\section{Transfer tensors and the memory kernel}

A quantum-dot level is either empty or occupied by one electron. If $p(t)$ is the probability of occupation, its classical state is the column vector $\rho=(1-p,\,p)^{\mathsf T}$. With the row vector $\ell=(1,1)$, normalisation reads $\ell\rho=1$. When the surroundings of the dot have dynamics of their own, we describe the populations by an equation with memory,
\begin{equation}\label{eq:gme}
\frac{d\rho}{dt}=A\rho(t)+\int_0^t K(s)\,\rho(t-s)\,ds .
\end{equation}
The constant matrix $A$ contains the instantaneous rates, and the memory kernel $K(t)$ has the dimension of a rate squared. Probability is conserved: $\ell A=0$ and $\ell K(t)=0$. For a density matrix written as a vector, the place of $A$ is taken by $-i\mathcal L$, where $\mathcal L$ is the Liouvillian in units of frequency.

The dynamical map $E(t)$ is defined by $\rho(t)=E(t)\rho(0)$, with $E(0)=I$, the unit matrix. Its two columns are the states that evolve from an empty and from an occupied level. Choose a time step $\tau$ and write $t_n=n\tau$, $\rho_n=\rho(t_n)$ and $E_n=E(t_n)$. The \emph{transfer tensors} are the matrices defined recursively by
\begin{equation}\label{eq:def}
T_1=E_1,\qquad T_n=E_n-\sum_{m=1}^{n-1}T_{n-m}E_m\quad(n\ge2).
\end{equation}
Norms of matrices are operator norms, and an empty sum is zero. The symbol $O(\tau^k)$ stands for a term whose norm is bounded by a constant times $\tau^k$ as $\tau\to0$, with one constant for all $n$ in a fixed window $t_n\le t_{\max}$.

We shall prove three statements. First, at any step size the tensors propagate the state without remainder:
\begin{equation}\label{eq:prop}
\rho_n=\sum_{m=1}^{n}T_m\,\rho_{n-m}\qquad(n\ge1).
\end{equation}
Second, for small steps they sample the memory kernel:
\begin{align}
T_1&=I+\tau A+\tfrac12\tau^2\bigl[A^2+K(0)\bigr]+O(\tau^3),\label{eq:T1}\\
T_n&=\tau^2K(t_{n-1})+O(\tau^3)\qquad(n\ge2).\label{eq:Tn}
\end{align}
For a continuously differentiable kernel $K(t_n)-K(t_{n-1})=O(\tau)$, so these two lines can be abbreviated to
\begin{equation}\label{eq:short}
T_n\simeq(I+\tau A)\,\delta_{n,1}+\tau^2K(t_n),
\end{equation}
with an error $O(\tau^2)$ for $n=1$ and $O(\tau^3)$ for $n\ge2$. Third, under convergence conditions given with each derivation, the steady state $\rho_*$ is a fixed point of the sum of the tensors:
\begin{equation}\label{eq:fix}
S\rho_*=\rho_*,\qquad S=\sum_{n=1}^{\infty}T_n .
\end{equation}

\subsection{First derivation: deconvolution of the sampled map}

This route starts from Eq.~\eqref{eq:gme}, with $K$ continuously differentiable for $t\ge0$, and works with $2\times2$ matrices throughout. The plan is to show that $K$ solves a Volterra integral equation of the second kind and that $T_n/\tau^2$ solves a discrete version of the same equation.

\paragraph{Propagation.}
Move the sum in Eq.~\eqref{eq:def} to the other side, replace $m$ by $n-m$, and write $T_n=T_nE_0$. The result is
\begin{equation}\label{eq:conv}
E_n=\sum_{m=1}^{n}T_mE_{n-m}\qquad(n\ge1).
\end{equation}
Applying both sides to $\rho_0$ and using $E_{n-m}\rho_0=\rho_{n-m}$ gives Eq.~\eqref{eq:prop}.

\paragraph{The first tensor.}
Denote convolution by $(X*Y)(t)=\int_0^tX(s)Y(t-s)\,ds$ and time derivatives by dots. A linear Volterra integro-differential equation with a continuous kernel has a unique solution for each initial value, so the map exists and obeys
\begin{equation}\label{eq:Edot}
\dot E-AE=K*E .
\end{equation}
Differentiating, with $E(0)=I$ in the boundary term, gives
\begin{equation}\label{eq:Eddot}
\ddot E-A\dot E=K+K*\dot E .
\end{equation}
Since $K$ is continuously differentiable, this equation shows that $E$ has three continuous derivatives. At $t=0$ the convolutions vanish, so $\dot E(0)=A$ and $\ddot E(0)=A^2+K(0)$. Taylor's theorem for $T_1=E(\tau)$ is then Eq.~\eqref{eq:T1}.

\paragraph{An integral equation for the kernel.}
Multiply Eq.~\eqref{eq:Edot} from the right by $A$ and subtract it from Eq.~\eqref{eq:Eddot}. This yields
\begin{equation}\label{eq:volt}
K+K*f=g,
\end{equation}
where the two functions
\begin{equation}\label{eq:fg}
f=\dot E-EA,\qquad g=\ddot E-A\dot E-\dot EA+AEA
\end{equation}
are determined by the map.

\paragraph{Its discrete counterpart.}
Taking the term $m=1$ of Eq.~\eqref{eq:conv} to the left gives
\begin{equation}\label{eq:split}
E_n-E_1E_{n-1}=\sum_{m=2}^{n}T_mE_{n-m}.
\end{equation}
For $n\ge2$, write the same equation for $n-1$, multiply it from the right by $E_1$, and subtract it from Eq.~\eqref{eq:split}. We obtain
\begin{equation}\label{eq:dvolt}
T_n+\sum_{m=2}^{n-1}T_mF_{n-m}=G_n,
\end{equation}
with
\begin{align}
F_j&=E_j-E_{j-1}E_1,\\
G_n&=E_n-E_1E_{n-1}-E_{n-1}E_1+E_1E_{n-2}E_1 .
\end{align}
No expansion in $\tau$ has been made so far.

Now insert $E_{j-1}=E_j-\tau\dot E(t_j)+O(\tau^2)$ and $E_1=I+\tau A+O(\tau^2)$ into $F_j$:
\begin{equation}\label{eq:F}
F_j=\tau f(t_j)+O(\tau^2).
\end{equation}
For $G_n$ we need one more order. Write $E_1=I+\tau A+\tau^2M+O(\tau^3)$ with $M=\ddot E(0)/2$, and expand about $t_{n-1}$, where $E$ and its derivatives are evaluated in the next three lines. Up to terms $O(\tau^3)$,
\begin{align*}
E_n&=E+\tau\dot E+\tfrac12\tau^2\ddot E,\\
E_1E_{n-1}+E_{n-1}E_1&=2E+\tau(AE+EA)+\tau^2(ME+EM),\\
E_1E_{n-2}E_1&=E+\tau(AE+EA-\dot E)\\
&\quad+\tau^2\bigl(ME+EM+AEA-A\dot E-\dot EA+\tfrac12\ddot E\bigr).
\end{align*}
In the first line minus the second plus the third, the orders $\tau^0$ and $\tau^1$ cancel, and so do the terms containing $M$. What remains is
\begin{equation}\label{eq:G}
G_n=\tau^2g(t_{n-1})+O(\tau^3).
\end{equation}

\paragraph{Comparison of the two equations.}
Evaluate Eq.~\eqref{eq:volt} at $t_{n-1}$ and replace the integral by the rectangle rule with the nodes $s=t_{m-1}$, $m=1,\dots,n-1$. The integrand is continuously differentiable, so the error is $O(\tau)$; dropping the term $m=1$ costs another $O(\tau)$. By Eq.~\eqref{eq:F}, replacing $\tau f(t_{n-m})$ by $F_{n-m}$ changes each of at most $t_{\max}/\tau$ terms by $O(\tau^2)$. Hence
\begin{equation}\label{eq:Kdisc}
K(t_{n-1})+\sum_{m=2}^{n-1}K(t_{m-1})F_{n-m}=g(t_{n-1})+O(\tau).
\end{equation}
Divide Eq.~\eqref{eq:dvolt} by $\tau^2$, use Eq.~\eqref{eq:G}, and subtract Eq.~\eqref{eq:Kdisc}. The deviation $\epsilon_n=T_n/\tau^2-K(t_{n-1})$ satisfies
\begin{equation}
\epsilon_n+\sum_{m=2}^{n-1}\epsilon_mF_{n-m}=O(\tau).
\end{equation}
Because $F_j=O(\tau)$, there are constants $c_1$ and $c_2$ such that
\begin{equation}
\|\epsilon_n\|\le c_1\tau+c_2\tau\sum_{m=2}^{n-1}\|\epsilon_m\| .
\end{equation}
Induction on $n$, starting from $\|\epsilon_2\|\le c_1\tau$ and using the geometric sum $1+x\sum_{j=0}^{n-3}(1+x)^j=(1+x)^{n-2}$ with $x=c_2\tau$, gives
\begin{equation}\label{eq:bound}
\|\epsilon_n\|\le c_1\tau\,(1+c_2\tau)^{n-2}\le c_1\tau\,e^{c_2t_{\max}} .
\end{equation}
Thus $\epsilon_n=O(\tau)$, which is Eq.~\eqref{eq:Tn}.

\paragraph{Steady state.}
Suppose that $\rho(t)$ tends to a limit $\rho_*$ and that $\sum_n\|T_n\|$ is finite. The sequence $\rho_n$ is then bounded, and the $m$th term of Eq.~\eqref{eq:prop} is bounded by a constant times $\|T_m\|$, whatever the value of $n$. By dominated convergence the limit $n\to\infty$ may be taken term by term, and it gives Eq.~\eqref{eq:fix}.

If also $\int_0^\infty\|K\|\,dt$ is finite, the same argument shows that the right side of Eq.~\eqref{eq:gme} has a limit. This limit must be zero, since otherwise $\rho(t)$ would grow without bound. Therefore
\begin{equation}\label{eq:Kfix}
\Bigl[A+\int_0^\infty K(t)\,dt\Bigr]\rho_*=0 .
\end{equation}

Conservation of probability turns Eq.~\eqref{eq:fix} into a formula for the occupation. We have $\ell E_n=\ell$ for each $n$, so $\ell T_1=\ell$. If $\ell T_m=0$ for $2\le m<n$, Eq.~\eqref{eq:def} gives $\ell T_n=\ell-\ell T_1E_{n-1}=0$. By induction, the columns of every tensor after the first sum to zero, and those of $S$ sum to one. We may therefore write
\begin{equation}\label{eq:ab}
S=\begin{pmatrix}1-\alpha&\beta\\ \alpha&1-\beta\end{pmatrix},
\qquad p_*=\frac{\alpha}{\alpha+\beta},
\end{equation}
where $p_*$ is the occupation in the normalised fixed point, which is unique if $\alpha+\beta\ne0$.

\subsection{Second derivation: elimination of the environment}

This route starts from a larger system without memory and constructs the kernel and the tensors separately, each in closed form.

\paragraph{The joint process.}
Let the environment have finitely many states $\sigma$. The joint probabilities $P(i,\sigma)$, with $i=0,1$ the occupation of the dot, obey a Markovian master equation with constant rates. The components of $\rho$ are the marginals $\rho^{(i)}=\sum_\sigma P(i,\sigma)$. Fix normalised weights $w_\sigma$, and let the vector $\eta$ collect independent linear coordinates of the difference $P(i,\sigma)-\rho^{(i)}w_\sigma$. The passage from $P$ to $(\rho,\eta)$ is linear and invertible, so the master equation takes the block form
\begin{equation}\label{eq:W}
\frac{d}{dt}\begin{pmatrix}\rho\\ \eta\end{pmatrix}
=W\begin{pmatrix}\rho\\ \eta\end{pmatrix},
\qquad W=\begin{pmatrix}A&B\\ C&D\end{pmatrix}.
\end{equation}
The system is prepared in the product state $P(i,\sigma)=\rho^{(i)}w_\sigma$, that is, with $\eta(0)=0$.

\paragraph{Elimination in continuous time.}
The second row of Eq.~\eqref{eq:W} has the solution
\begin{equation}
\eta(t)=e^{Dt}\eta(0)+\int_0^te^{Ds}C\rho(t-s)\,ds .
\end{equation}
Inserting it into the first row, with $\eta(0)=0$, produces Eq.~\eqref{eq:gme} with the kernel
\begin{equation}\label{eq:KBC}
K(t)=B\,e^{Dt}\,C .
\end{equation}

\paragraph{Elimination in discrete time.}
Split the propagator over one step into the same blocks,
\begin{equation}
U=e^{W\tau}=\begin{pmatrix}U_{11}&U_{12}\\ U_{21}&U_{22}\end{pmatrix}.
\end{equation}
With $\eta_n=\eta(t_n)$, one step reads
\begin{equation}\label{eq:step}
\rho_n=U_{11}\rho_{n-1}+U_{12}\eta_{n-1},\qquad
\eta_n=U_{21}\rho_{n-1}+U_{22}\eta_{n-1}.
\end{equation}
Iteration of the second equation gives
\begin{equation}
\eta_{n-1}=U_{22}^{\,n-1}\eta_0+\sum_{m=2}^{n}U_{22}^{\,m-2}U_{21}\,\rho_{n-m},
\end{equation}
and the first becomes
\begin{equation}\label{eq:elim}
\rho_n=U_{11}\rho_{n-1}+\sum_{m=2}^{n}U_{12}U_{22}^{\,m-2}U_{21}\,\rho_{n-m}
+U_{12}U_{22}^{\,n-1}\eta_0 .
\end{equation}
For $\eta_0=0$ this has the form of Eq.~\eqref{eq:prop}, with coefficients that we call $\tilde T_m$ for the moment. It holds for an initially empty and for an initially occupied level, hence for both columns of the map: $E_n=\sum_{m=1}^n\tilde T_mE_{n-m}$. Solving for the last term, $\tilde T_nE_0=\tilde T_n$, reproduces the recursion~\eqref{eq:def}. That recursion fixes each tensor from the earlier ones, so $\tilde T_n=T_n$. This proves Eq.~\eqref{eq:prop} and gives
\begin{equation}\label{eq:closed}
T_1=U_{11},\qquad T_n=U_{12}\,U_{22}^{\,n-2}\,U_{21}\quad(n\ge2).
\end{equation}
Read from right to left, $T_n$ describes one step from $\rho$ into $\eta$, then $n-2$ steps within $\eta$, and one step back.

\paragraph{Small steps.}
The exponential series of $W\tau$ gives
\begin{align}
U_{11}&=I+\tau A+\tfrac12\tau^2(A^2+BC)+O(\tau^3),\\
U_{12}&=\tau B+O(\tau^2),\qquad U_{21}=\tau C+O(\tau^2),\\
U_{22}&=I+\tau D+O(\tau^2)=e^{D\tau}+O(\tau^2).
\end{align}
Since $BC=K(0)$, the first line is Eq.~\eqref{eq:T1}. In the later tensors the power $k=n-2$ grows as $1/\tau$ at fixed time, so the error of $U_{22}$ accumulates. To bound it, put $X=U_{22}$ and $Y=e^{D\tau}$ in the telescoping identity
\begin{equation}
X^k-Y^k=\sum_{j=0}^{k-1}X^j(X-Y)Y^{k-1-j}.
\end{equation}
For small $\tau$ there are constants $c_3$ and $c_4$ such that $\|X\|$ and $\|Y\|$ are at most $e^{c_3\tau}$ and $\|X-Y\|\le c_4\tau^2$. With $k\tau\le t_{\max}$ it follows that
\begin{equation}
\|X^k-Y^k\|\le k\,c_4\tau^2e^{c_3k\tau}\le c_4\,t_{\max}\,e^{c_3t_{\max}}\,\tau .
\end{equation}
Thus $U_{22}^{\,n-2}=e^{Dt_{n-2}}+O(\tau)=e^{Dt_{n-1}}+O(\tau)$, and Eq.~\eqref{eq:closed} becomes
\begin{equation}
T_n=\tau^2B\,e^{Dt_{n-1}}C+O(\tau^3).
\end{equation}
By Eq.~\eqref{eq:KBC} this is Eq.~\eqref{eq:Tn}.

\paragraph{Steady state.}
A Markov process with finitely many states has a stationary distribution. Let $(\rho_*,\eta_*)$ be its coordinates; $W$ annihilates this vector and $U$ leaves it unchanged. Suppose that all eigenvalues of $U_{22}$ lie inside the unit circle. Then the geometric series in Eq.~\eqref{eq:closed} converges absolutely, and
\begin{equation}
S=U_{11}+U_{12}(I-U_{22})^{-1}U_{21}.
\end{equation}
The second of Eqs.~\eqref{eq:step} gives $\eta_*=(I-U_{22})^{-1}U_{21}\rho_*$. Inserted into the first, it gives $\rho_*=S\rho_*$, which is Eq.~\eqref{eq:fix}.

Likewise, if the eigenvalues of $D$ have negative real parts, then $\int_0^\infty K\,dt=-BD^{-1}C$. The stationary form of Eq.~\eqref{eq:W} gives $\eta_*=-D^{-1}C\rho_*$ and $(A-BD^{-1}C)\rho_*=0$, which is Eq.~\eqref{eq:Kfix}. The vector $\rho_*$ is defined without reference to $\tau$, so the sums $S$ belonging to different admissible steps share this fixed point.

\subsection{A dot level next to a charge trap}

Take as environment a trap with two charge states $\sigma=\pm1$, which switches at the rate $\nu>0$ in each direction, independently of the dot. The level fills at the rate $a>0$ and empties at the rate $b+\sigma\gamma$, with $0<\gamma<b$. Choose $w_\pm=1/2$, and let $\eta$ have the components $P(i,+)-P(i,-)$. Adding and subtracting the master equations for the two trap states gives Eq.~\eqref{eq:W} with
\begin{equation}
A=\begin{pmatrix}-a&b\\ a&-b\end{pmatrix},\quad
B=C=\gamma\begin{pmatrix}0&1\\ 0&-1\end{pmatrix},\quad
D=A-2\nu I .
\end{equation}
Define $v=(-1,1)^{\mathsf T}$, $\Gamma=a+b$ and $\lambda=\Gamma+2\nu$. Then $Av=-\Gamma v$, $Bv=-\gamma v$ and $Dv=-\lambda v$. The columns of $B$ are multiples of $v$, so Eq.~\eqref{eq:KBC} gives
\begin{equation}
K(t)=-\gamma e^{-\lambda t}B,\qquad K(t)\,v=\gamma^2e^{-\lambda t}v .
\end{equation}
The eigenvalues of $D$ are $-\lambda$ and $-2\nu$, so Eq.~\eqref{eq:Kfix} applies. The integrated kernel $-\gamma B/\lambda$ lowers the emptying rate from $b$ to $b-\gamma^2/\lambda$, and
\begin{equation}\label{eq:pstar}
p_*=\frac{a}{\Gamma-\gamma^2/\lambda},\qquad
\eta_*=q_*v,\qquad q_*=-\frac{\gamma p_*}{\lambda}.
\end{equation}

On vectors for which both $\rho$ and $\eta$ are multiples of $v$, the generator acts on the two coefficients as a symmetric $2\times2$ matrix. Its exponential is
\begin{equation}
u=\exp\left[-\tau\begin{pmatrix}\Gamma&\gamma\\ \gamma&\lambda\end{pmatrix}\right]
=e^{-(\Gamma+\nu)\tau}\left[I\cosh\Omega\tau
+\frac{\sinh\Omega\tau}{\Omega}\begin{pmatrix}\nu&-\gamma\\ -\gamma&-\nu\end{pmatrix}\right],
\end{equation}
with $\Omega=\sqrt{\nu^2+\gamma^2}$, and $U_{jk}v=u_{jk}v$. Since $\Gamma\lambda>\gamma^2$, both eigenvalues of $u$ lie between 0 and 1, and therefore so does its diagonal element $u_{22}$. Moreover $\ell\eta$ decays at the rate $2\nu$ whatever $\rho$ is. Hence the columns of $U_{21}$ are multiples of $v$, and the second eigenvalue of $U_{22}$ is $e^{-2\nu\tau}$. The convergence condition of the second route is met at every step size, and Eq.~\eqref{eq:closed} reduces to
\begin{equation}\label{eq:theta}
T_n=u_{22}^{\,n-2}\,T_2,\qquad T_nv=\theta_nv,\qquad
\theta_n=u_{12}^2\,u_{22}^{\,n-2}\quad(n\ge2).
\end{equation}

\paragraph{Approach to the kernel.}
For small steps $u_{12}=-\gamma\tau[1-\tfrac12(\Gamma+\lambda)\tau]+O(\tau^3)$ and $\ln u_{22}=-\lambda\tau+\tfrac12\gamma^2\tau^2+O(\tau^3)$. At fixed $t=t_{n-1}$ the exponent in Eq.~\eqref{eq:theta} is $t/\tau-1$, and the ratio of tensor to kernel is
\begin{equation}\label{eq:ratio}
r=\frac{\theta_n}{\tau^2\gamma^2e^{-\lambda t}}
=1+\tau\bigl(\tfrac12\gamma^2t-\Gamma\bigr)+O(\tau^2).
\end{equation}
Applied to $v$, the remainder in Eq.~\eqref{eq:Tn} thus gives a vector whose term of third order is nonzero except at the time $t=2\Gamma/\gamma^2$.

For a numerical example we assume the model rates $a=1$~ns$^{-1}$, $b=3$~ns$^{-1}$, $\gamma=2$~ns$^{-1}$ and $\nu=0.5$~ns$^{-1}$. At $t=0.4$~ns the kernel of the model has the eigenvalue $\gamma^2e^{-\lambda t}=0.541$~ns$^{-2}$, and the ratio takes the following values.
\begin{center}
\begin{tabular}{ccc}
\hline
$\tau$ (ns) & $r$ from Eq.~\eqref{eq:theta} & $r$ to first order in $\tau$\\
\hline
0.1 & 0.723 & 0.680\\
0.05 & 0.851 & 0.840\\
0.02 & 0.938 & 0.936\\
0.01 & 0.968 & 0.968\\
\hline
\end{tabular}
\end{center}

\paragraph{Approach to the steady state.}
Let $S_N=\sum_{n=1}^NT_n$ be the sum cut off after $N$ tensors. The stationary form of Eqs.~\eqref{eq:step} gives
\begin{equation}\label{eq:T1star}
T_1\rho_*=\rho_*-u_{12}q_*v,\qquad U_{21}\rho_*=(1-u_{22})\,q_*v .
\end{equation}
Summing the geometric series, we find $S_N\rho_*=\rho_*-u_{12}q_*u_{22}^{\,N-1}v$ and $S_Nv=\mu_Nv$, where
\begin{equation}
\mu_N=u_{11}+u_{12}^2\,\frac{1-u_{22}^{\,N-1}}{1-u_{22}} .
\end{equation}
The normalised fixed point of $S_N$ has the form $\rho_*+(p^{(N)}-p_*)v$, and its occupation is therefore
\begin{equation}\label{eq:pN}
p^{(N)}=p_*-\frac{u_{12}\,q_*\,u_{22}^{\,N-1}}{1-\mu_N}.
\end{equation}
The denominator exceeds $1-\mu_\infty=\det(I-u)/(1-u_{22})$, which is positive, and both $u_{12}$ and $q_*$ are negative. So $p^{(N)}$ approaches $p_*$ geometrically from below. With the assumed rates and $\tau=0.1$~ns, $u_{22}=0.619$ and the occupations are as follows.
\begin{center}
\begin{tabular}{cccccc}
\hline
$N$ & 1 & 2 & 4 & 8 & 16\\
\hline
$p^{(N)}$ & 0.26180 & 0.27939 & 0.29907 & 0.31046 & 0.31246\\
\hline
\end{tabular}
\end{center}
The limit is $p_*=0.31250$, whereas the matrix $A$ without the kernel would give $a/\Gamma=0.25000$. At this step the ratio $r$ in the first table is 0.723, yet the fixed point of the full sum coincides with Eq.~\eqref{eq:pstar}: the remainder in Eq.~\eqref{eq:Tn} belongs to the identification of tensors with the kernel and does not enter Eq.~\eqref{eq:fix}.

The ratio $r$ of tensor to kernel approaches one as the step shrinks, and it crosses one from below near $t=2\Gamma/\gamma^2=2.0$~ns, where the first-order term in Eq.~\eqref{eq:ratio} vanishes. The curves show $r$ against $t$ for the four steps of the first table, with the assumed rates $a=1$~ns$^{-1}$, $b=3$~ns$^{-1}$, $\gamma=2$~ns$^{-1}$ and $\nu=0.5$~ns$^{-1}$ held fixed. They follow from Eq.~\eqref{eq:theta} with the exponent $t/\tau-1$ treated as continuous; the tensors themselves correspond to the times $t=t_{n-1}$.

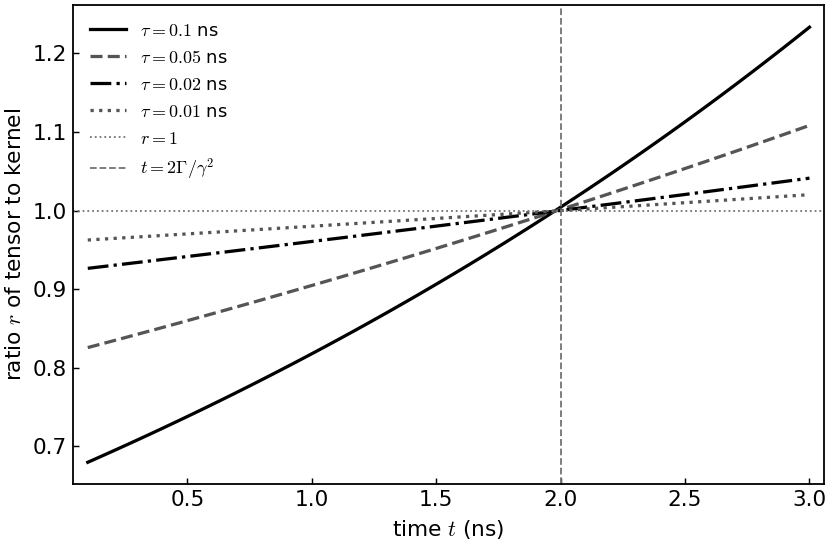

\subsection{What each route assumes}

\paragraph{The first route.}
Its premises enter in three stages. The propagation formula~\eqref{eq:prop} uses linearity: the same matrices $E_n$ must carry every initial state $\rho_0$ into $\rho_n$. No condition on the step or on the kernel is involved.

The expansions~\eqref{eq:T1} and~\eqref{eq:Tn} use the memory equation~\eqref{eq:gme} as a premise, with a constant $A$, a continuously differentiable kernel that depends on the elapsed time alone, and no source term. They are statements about $\tau\to0$ in a fixed time window. No model of the environment is needed, and a kernel proportional to $(1+\kappa t)^{-3}$ with $\kappa>0$, for instance, is admitted.

The fixed-point equation~\eqref{eq:fix} uses two further premises, the convergence of $\rho(t)$ and the finiteness of $\sum_n\|T_n\|$. The bound~\eqref{eq:bound} does not supply the latter, because its constants refer to a finite window. Equation~\eqref{eq:Kfix} requires an absolutely integrable kernel.

\paragraph{The second route.}
It assumes that the dot and an environment with finitely many states form a Markov process with constant rates. The memory equation is then a consequence. By the Jordan form of $D$, the entries of the kernel~\eqref{eq:KBC} are finite sums of exponentials multiplied by polynomials. Such kernels are smooth, so they satisfy the premise of the first route, but they do not include the power law just mentioned. In return for the narrower premise, the route gives the closed form~\eqref{eq:closed} at any step size.

For the steady state it assumes that the eigenvalues of $U_{22}$ lie inside the unit circle. Summability of the tensors follows from this, and $\rho_*$ is obtained from a stationary joint distribution without a premise on the convergence of $\rho(t)$. Equation~\eqref{eq:Kfix} requires that the eigenvalues of $D$ have negative real parts.

Finally, it assumes a product preparation whose weights $w_\sigma$ are the same for every $\rho_0$. This is the counterpart of the absence of a source term in the first route. For any other preparation, Eq.~\eqref{eq:elim} adds the term $U_{12}U_{22}^{\,n-1}\eta_0$ to Eq.~\eqref{eq:prop}. If the dot and the trap start in their joint stationary state, for example, then $\rho_1=\rho_*$, while Eq.~\eqref{eq:T1star} gives $T_1\rho_0=\rho_*-u_{12}q_*v$; the added term $U_{12}\eta_*=u_{12}q_*v$ makes up the difference. Under the eigenvalue condition on $U_{22}$ the added term tends to zero as $n\to\infty$, so it leaves the fixed-point equation~\eqref{eq:fix} unchanged.